# How does graphene coverage on copper foil scale with nucleation rate, growth speed and time?

**Question.** I am modelling graphene domains grown from methane on copper foil. Nuclei appear at random at a constant rate $I$ per bare area, and each becomes a disc whose radius grows at a constant speed $v$. How does the covered fraction $X$ depend on $I$, $v$ and the time $t$? What are the limiting forms, and where does one give way to the other? And what changes if the foil already carries $N_0$ seeds per area at $t=0$?

---

**Answer.** Without seeds,

$$X=1-\exp\left(-\frac{\pi}{3}Iv^2t^3\right).$$

Seeds add a second dimensionless group. A small number of them shortens the growth time, yet leaves the final domain density unchanged to first order.

## Premises and derivation

The foil is flat, uniform and large compared with $vt$. Nuclei and seeds start with zero radius at independent random positions, $I$ and $v$ are constant, and the covered region is the union of the discs.

Let nucleation events fall on covered area too. Such a phantom event, born at time $t'$ inside an older disc, lies within $v(t'-t_0)$ of that disc's centre, where $t_0$ is the older birth time. By the triangle inequality its own disc, of radius $v(t-t')$, stays inside the older one. Phantoms therefore leave $X$ unchanged, and the events can be treated as independent over the whole foil.

A point is bare at $t$ if no event born at $t'$ lies within $v(t-t')$ of it. The expected number of events that would cover it is

$$A=\int_0^t I\,\pi v^2(t-t')^2\,dt'=\frac{\pi}{3}Iv^2t^3 .$$

For $M$ independent events on a large foil, each covers the point with probability $A/M$. The chance that none does is $(1-A/M)^M\to e^{-A}$, which gives the result above. Seeds add $\pi N_0v^2t^2$ to $A$ by the same argument.

## Dimensional analysis

$I$ has dimension length$^{-2}$ time$^{-1}$ and $v$ has length time$^{-1}$. They fix one time and one length:

$$\tau=(Iv^2)^{-1/3},\qquad \ell=v\tau=(v/I)^{1/3}.$$

With $x=t/\tau$ and $n=N_0\ell^2$,

$$A=\pi\left(nx^2+\frac{x^3}{3}\right).$$

Raising $N_0$ or $v$ raises $n$; raising $I$ lowers it.

## No seeds: one group, two regimes

Put $s=Iv^2t^3$. Expanding the exponential for small $s$ gives

$$X=\frac{\pi s}{3}\left(1-\frac{\pi s}{6}+\dots\right).$$

Early coverage is thus linear in $I$, quadratic in $v$ and cubic in $t$. The leading correction comes from overlap and from lost nucleation area. For large $s$ the limit is $X=1$, and the correction is the bare fraction $e^{-\pi s/3}$.

I place each crossover where the leading forms of the two regimes meet. Here that means $\pi s/3=1$, so

$$t_c=\left(\frac{3}{\pi Iv^2}\right)^{1/3},\qquad I_c=\frac{3}{\pi v^2t^3},\qquad v_c=\sqrt{\frac{3}{\pi It^3}},$$

each with the other two quantities held fixed.

## Final domain density

A real nucleus needs a bare site, so the density of nuclei obeys $dN/dt=Ie^{-A}$. Without seeds, integration over all times gives

$$N_\infty=c_0\left(\frac{I}{v}\right)^{2/3},\qquad c_0=\Gamma(4/3)\left(\frac{3}{\pi}\right)^{1/3}.$$

The growth time depends on $Iv^2$, while the domain density depends on $I/v$.

## With seeds: the second group

**Time to half coverage.** Set $A=\ln 2$ and $b=\ln 2/\pi$, so that $nx^2+x^3/3=b$.

- *Few seeds (small $N_0$, small $v$ or large $I$).* At $n=0$, $x_0=(3b)^{1/3}$. With $x=x_0+\delta$, the first-order terms give $nx_0^2+x_0^2\delta=0$, so $\delta=-n$. Since $\ell^2\tau=1/I$,

$$t_{1/2}\approx x_0\tau-\frac{N_0}{I}.$$

- *Many seeds (large $N_0$, large $v$ or small $I$).* The leading root is $x_1=\sqrt{b/n}$. The cubic term shifts it by $-x_1^2/(6n)$, so

$$t_{1/2}\approx\frac{1}{v}\sqrt{\frac{\ln2}{\pi N_0}}-\frac{I\ln2}{6\pi N_0^2v^2}.$$

The leading forms meet at $n_t=(b/9)^{1/3}$.

**Final density.** In scaled form,

$$N_\infty\ell^2=n+\int_0^\infty e^{-\pi nx^2-\pi x^3/3}\,dx .$$

For small $n$, the first-order term of the integral is $-n\int_0^\infty\pi x^2e^{-\pi x^3/3}dx=-n$. It cancels the seeds' own contribution: they suppress as many later nuclei as they add. The second-order term remains:

$$N_\infty\approx c_0\left(\frac{I}{v}\right)^{2/3}+c_2N_0^2\left(\frac{v}{I}\right)^{2/3},\qquad c_2=\frac32\left(\frac{\pi}{3}\right)^{1/3}\Gamma(5/3).$$

For large $n$ the Gaussian factor controls the integral, and

$$N_\infty\approx N_0+\frac{I}{2v\sqrt{N_0}}.$$

These leading forms meet at $n=c_0$. The density and the half-coverage time therefore have different crossovers.

**Within one run**, the two terms of $A$ are equal at $t=3N_0/I$. Seeds supply the larger term before that time, continuous nucleation after it.

## Numbers for a model foil

Take an assumed $I=40$ cm$^{-2}$ s$^{-1}$ and an assumed $v=50$ nm/s. All values below belong to this model. The scales are $\tau=1000$ s and $\ell=50$ µm.

Without seeds, a run of 600 s gives $X=0.202$. The leading term alone gives 0.226, and the first correction brings it to 0.201. After twice that time the bare fraction is 0.164. The crossovers are:

| Varied quantity | Crossover |
|---|---|
| $t$ | 985 s |
| $I$, at the original run time | 177 cm$^{-2}$ s$^{-1}$ |
| $v$, at the original run time | 105 nm/s |

The final density is 3.52 × 10⁴ cm$^{-2}$, or a mean domain area of 2840 µm$^2$.

Now add seeds, with two assumed densities. "Full" means the numerical root or integral; "limit" means the matching formula with its leading correction.

| | Few seeds | Many seeds |
|---|---|---|
| $N_0$ (cm$^{-2}$) | 2000 | 200000 |
| $n$ | 0.0500 | 5 |
| $t_{1/2}$, full (s) | 824.3 | 208.6 |
| $t_{1/2}$, limit (s) | 821.5 | 208.6 |
| $N_\infty$, full (cm$^{-2}$) | 3.530 × 10⁴ | 2.089 × 10⁵ |
| $N_\infty$, limit (cm$^{-2}$) | 3.531 × 10⁴ | 2.089 × 10⁵ |

The crossover seed density is 1.16 × 10⁴ cm$^{-2}$ for the half-coverage time and 3.52 × 10⁴ cm$^{-2}$ for the domain density. The two columns lie on opposite sides of both.

The plot below shows the full half-coverage time and final domain density against $N_0$, each divided by its value without seeds, at fixed $I=40$ cm$^{-2}$ s$^{-1}$ and $v=50$ nm/s. As seeds are added, the time falls noticeably while the density is still nearly flat; the density climbs steeply only at higher $N_0$. The vertical lines mark the two crossovers.

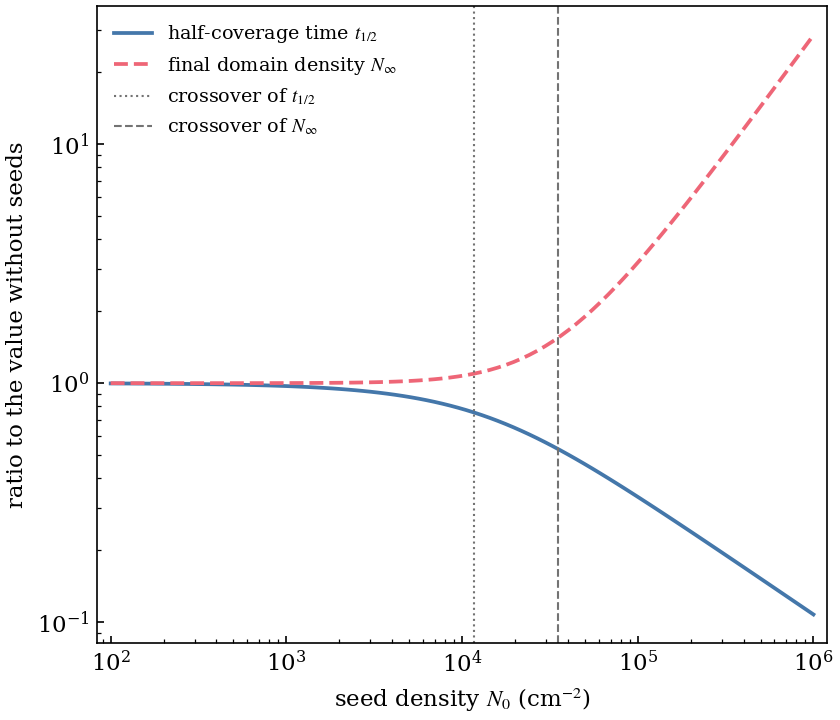

For the lower seed density, the half-coverage crossover can also be reached by changing $I$ to 2.86 cm$^{-2}$ s$^{-1}$ at fixed $v$, or $v$ to 700 nm/s at fixed $I$.

## What a change of methane pressure does

Suppose $I\propto p^{\alpha}$ and $v\propto p^{\beta}$, with $p$ the methane pressure. Without seeds,

$$N_\infty\propto p^{2(\alpha-\beta)/3},\qquad t_{1/2}\propto p^{-(\alpha+2\beta)/3}.$$

Lower pressure gives larger domains if $\alpha>\beta$. For assumed exponents $\alpha=2$ and $\beta=1$, halving $p$ multiplies the mean domain area by 1.59 and the half-coverage time by 2.52.